# Logarithmic ageing of fixed charge by tunnelling into dielectric traps

**Subject.** An Al$_2$O$_3$ film on illuminated silicon carries negative fixed charge. Photoexcited electrons tunnel from the silicon into empty traps in the film. The areal density of trapped electrons is derived as a function of time, together with the drift of the charge that provides the field effect.

## 1. Premises and conventions

The depth $x$ is measured from the interface into the film, which occupies $0<x<d$. The elementary charge is $e>0$, $\ln$ is the natural logarithm, and a decade is a factor 10 in time.

1. Traps have uniform volume density $N_t$. Each takes one electron, and all are empty at $t=0$.
2. Traps fill independently, by elastic tunnelling from the silicon. There is no emission and no transfer between traps.
3. The barrier has constant height $\phi$ above the energy of the tunnelling electron, and the electron mass in the film is $m^*$.
4. Steady illumination keeps the supply of electrons at the interface constant. Trapped charge changes neither this supply nor the barrier.
5. The system is planar, film and silicon together are neutral, and no external field is applied.

## 2. Filling rate at depth $x$

In the barrier the electron's envelope function obeys

$$-\frac{\hbar^2}{2m^*}\psi''+\phi\,\psi=0 .$$

The solution that decays into the film is

$$\psi(x)=\psi(0)\,e^{-\kappa x},\qquad \kappa=\frac{\sqrt{2m^*\phi}}{\hbar}.$$

The growing solution is dropped as a premise. The coupling to a localised trap is taken proportional to $\psi$ at the trap. By Fermi's golden rule the rate is proportional to the squared coupling, hence

$$k(x)=r\,e^{-2\kappa x}.$$

The prefactor $r$ is the rate extrapolated to $x=0$. It contains the electron supply, and by premise 4 it is constant in time.

## 3. Occupation and the tunnelling front

Let $f(x,t)$ be the mean occupation of a trap at depth $x$. Only empty traps fill, so

$$\frac{\partial f}{\partial t}=k(x)\,(1-f),\qquad f(x,0)=0 .$$

Since $k$ does not depend on time,

$$f(x,t)=1-\exp\!\left(-r t\,e^{-2\kappa x}\right).$$

Define the front $x_f$ as the depth at which $k(x_f)\,t=1$:

$$x_f(t)=\frac{\ln(rt)}{2\kappa}.$$

Inserting $rt=e^{2\kappa x_f}$ gives

$$f=1-\exp\!\left(-e^{-2\kappa(x-x_f)}\right).$$

The profile depends on $x-x_f$ alone. It therefore moves into the film without changing shape, by $\ln 10/(2\kappa)$ per decade of time.

The width of the front follows from two occupations. $f=9/10$ requires $e^{-2\kappa(x-x_f)}=\ln 10$, and $f=1/10$ requires $e^{-2\kappa(x-x_f)}=\ln(10/9)$. The distance between these depths is

$$\Delta x=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)} .$$

## 4. Trapped areal density

Summing over the film,

$$n(t)=N_t\int_0^d\left[1-\exp\!\left(-rt\,e^{-2\kappa x}\right)\right]dx .$$

Substitute $u=rt\,e^{-2\kappa x}$, so that $dx=-du/(2\kappa u)$. The limits become

$$z=rt\quad(x=0),\qquad w=rt\,e^{-2\kappa d}\quad(x=d).$$

Reversing the limits absorbs the minus sign:

$$n(t)=\frac{N_t}{2\kappa}\int_w^z\frac{1-e^{-u}}{u}\,du=\frac{N_t}{2\kappa}\left[\mathrm{Ein}(z)-\mathrm{Ein}(w)\right],$$

with

$$\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .$$

## 5. Extracting the logarithm and the constant

Split the integral at $u=1$ and define $E_1(z)=\int_z^\infty (e^{-u}/u)\,du$. Then

$$\mathrm{Ein}(z)=\ln z+C+E_1(z),\qquad C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .$$

Integrate both parts of $C$ by parts, with $1/u$ as the derivative of $\ln u$. The boundary terms vanish: at $u=1$ because $\ln u=0$, at $u\to0$ because $u\ln u\to0$, and at infinity because of the exponential. Thus

$$\int_0^1\frac{1-e^{-u}}{u}\,du=-\int_0^1e^{-u}\ln u\,du,\qquad \int_1^\infty\frac{e^{-u}}{u}\,du=\int_1^\infty e^{-u}\ln u\,du .$$

Subtracting,

$$C=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma ,$$

where $\gamma=$ 0.5772 is Euler's constant. The result for the finite film is

$$n(t)=\frac{N_t}{2\kappa}\left[\ln(rt)+\gamma+E_1(z)-\mathrm{Ein}(w)\right].$$

## 6. The logarithmic window

The two corrections are bounded. In $E_1$ the factor $1/u$ is at most $1/z$, and in $\mathrm{Ein}$ the inequality $1-e^{-u}\le u$ applies:

$$0<E_1(z)<\frac{e^{-z}}{z},\qquad 0<\mathrm{Ein}(w)<w .$$

Both corrections tend to zero when $z\gg1$ and $w\ll1$. In terms of time this is

$$\frac1r\ll t\ll t_d,\qquad t_d=\frac{e^{2\kappa d}}{r},$$

and in this window

$$\boxed{\,n(t)\simeq\frac{N_t}{2\kappa}\left[\ln(rt)+\gamma\right]\,}$$

The time $t_d$ is the time at which $x_f=d$: the front has reached the far side of the film. The boxed law also reads $n=N_t\,[x_f+\gamma/(2\kappa)]$. The trapped density equals that of a completely filled layer slightly deeper than $x_f$, by $\gamma/(2\kappa)$.

**After the window.** Apply the split of section 5 to both $\mathrm{Ein}(z)$ and $\mathrm{Ein}(w)$. The constants cancel, and $\ln(z/w)=2\kappa d$, so

$$n(t)=N_td-\frac{N_t}{2\kappa}\left[E_1(w)-E_1(z)\right].$$

For $t\gg t_d$ both $z$ and $w$ are large, the bracket tends to zero, and $n$ saturates at $N_td$. Every trap is then full.

## 7. Equal charge per decade

Both $z$ and $w$ are proportional to $t$, and $z\,d\,\mathrm{Ein}/dz=1-e^{-z}$. Hence

$$\frac{dn}{d\ln t}=\frac{N_t}{2\kappa}\left(e^{-w}-e^{-z}\right).$$

In the window the bracket tends to 1. Integration over one decade gives

$$\Delta n_{10}=n(10t)-n(t)\simeq\frac{N_t\ln 10}{2\kappa}.$$

The accuracy follows from the slope. Let $z$ and $w$ be the values at the start of the decade. During the decade $e^{-w(t)}$ is at least $e^{-10w}$, and $e^{-z(t)}$ is at most $e^{-z}$. Therefore

$$\left(e^{-10w}-e^{-z}\right)\frac{N_t\ln10}{2\kappa}\le\Delta n_{10}\le\frac{N_t\ln10}{2\kappa}.$$

**Role of the light.** The prefactor $r$ is absent from $\Delta n_{10}$. If a different constant illumination replaces $r$ by $gr$ from the start, then within the window $n$ is shifted by $N_t\ln g/(2\kappa)$. The drift per decade stays the same.

**Reading a drift curve.** The slope against $\log_{10}t$ gives $N_t/\kappa=2\,\Delta n_{10}/\ln10$. The straight line extrapolates to $n=0$ at a time $t_0$ with $\ln(rt_0)=-\gamma$, so $r=e^{-\gamma}/t_0$.

## 8. From trapped charge to the field effect

Let the film initially hold a fixed areal charge $-eN_0$. With the trapped electrons its charge is

$$Q(t)=-e\left[N_0+n(t)\right].$$

By premise 5 the field beyond the outer face of the film is zero. Apply Gauss's law to a box that reaches from just inside the silicon, at $x=0^-$, to beyond the outer face:

$$0-\varepsilon_s\varepsilon_0F_s=Q(t)\quad\Rightarrow\quad F_s(t)=\frac{e\left[N_0+n(t)\right]}{\varepsilon_s\varepsilon_0}.$$

Here $\varepsilon_s$ is the static relative permittivity of silicon. The depth of the trapped charge does not enter, because the whole film lies inside the box.

The field $F_s$ is positive: it points from the silicon towards the film and drives electrons away from the interface. This is the field effect that passivates the surface. In the logarithmic window its source and its strength change by equal steps per decade:

$$\Delta Q_{10}=-\frac{eN_t\ln10}{2\kappa},\qquad \Delta F_{10}=\frac{eN_t\ln10}{2\kappa\,\varepsilon_s\varepsilon_0}.$$

The fixed charge and the trapped charge have the same sign, so ageing strengthens the field. The equal steps are steps of charge and of surface field; no linear relation between charge and recombination rate has been used.

## 9. Numerical illustration: electron trapping in Al$_2$O$_3$ on illuminated silicon

Consider a model film of thickness $d=$ 4 nm. The following parameters are assumed:

- trap density $N_t=$ 2 × 10¹⁸ cm$^{-3}$
- rate prefactor under illumination $r=$ 10⁶ s$^{-1}$
- barrier height $\phi=$ 2 eV
- mass ratio $m^*/m_e=$ 0.3
- initial fixed charge number $N_0=$ 4 × 10¹² cm$^{-2}$

For silicon, $\varepsilon_s=$ 11.7 (compiled value, Ioffe Institute, 300 K). The results below belong to this model.

**Length scales.** The decay constant is $\kappa=$ 3.97 nm$^{-1}$. The front advances by 0.290 nm per decade, and its width between nine tenths and one tenth occupation is 0.389 nm.

**Window.** The lower limit is $1/r=$ 1.00 × 10⁻⁶ s and the upper limit is $t_d=$ 6.13 × 10⁷ s. The times in the table lie between them. The third column is the boxed law, and the fourth is the depth integral of section 4, evaluated numerically.

| $t$ (s) | $x_f$ (nm) | $n$, logarithmic law (cm$^{-2}$) | $n$, integral (cm$^{-2}$) |
|---|---|---|---|
| 1 | 1.74 | 3.627 × 10¹¹ | 3.627 × 10¹¹ |
| 100 | 2.32 | 4.787 × 10¹¹ | 4.787 × 10¹¹ |
| 10000 | 2.90 | 5.948 × 10¹¹ | 5.948 × 10¹¹ |

At the last time $w=$ 1.63 × 10⁻⁴. By the bound of section 6, the logarithmic law there exceeds the integral by less than $N_tw/(2\kappa)=$ 4.11 × 10⁶ cm$^{-2}$.

The depth integral bends away from the straight line of the logarithmic law near $t_d$ and levels off at $N_td$. Both are plotted as the trapped density $n$ against time on a logarithmic axis, with $d=$ 4 nm, $N_t=$ 2 × 10¹⁸ cm$^{-3}$, $r=$ 10⁶ s$^{-1}$, $\phi=$ 2 eV and $m^*/m_e=$ 0.3 held fixed. At the early end, around $1/r$, the two also separate: the logarithmic law falls below zero, while the integral stays positive.

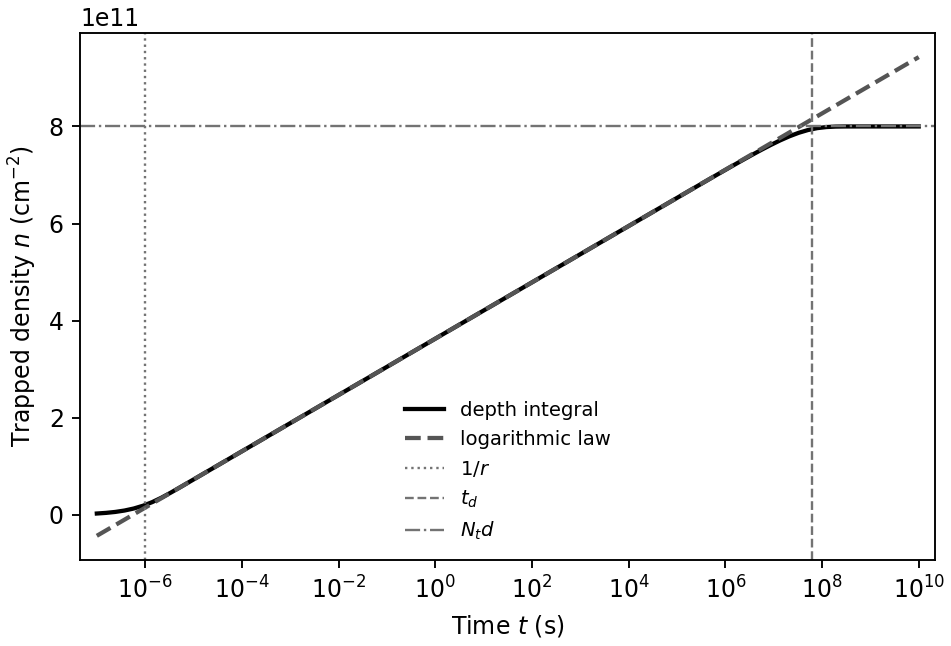

**Drift.** Each decade adds

$$\Delta n_{10}=\frac{N_t\ln10}{2\kappa}$$

equal to 5.80 × 10¹⁰ cm$^{-2}$, which is 1.45 % of the initial fixed charge number. The surface field starts at 6.19 × 10⁵ V/cm and rises by 8970 V/cm per decade. From the first to the last row four decades pass, and the film charge changes by −3.72 × 10⁻⁸ C/cm$^2$.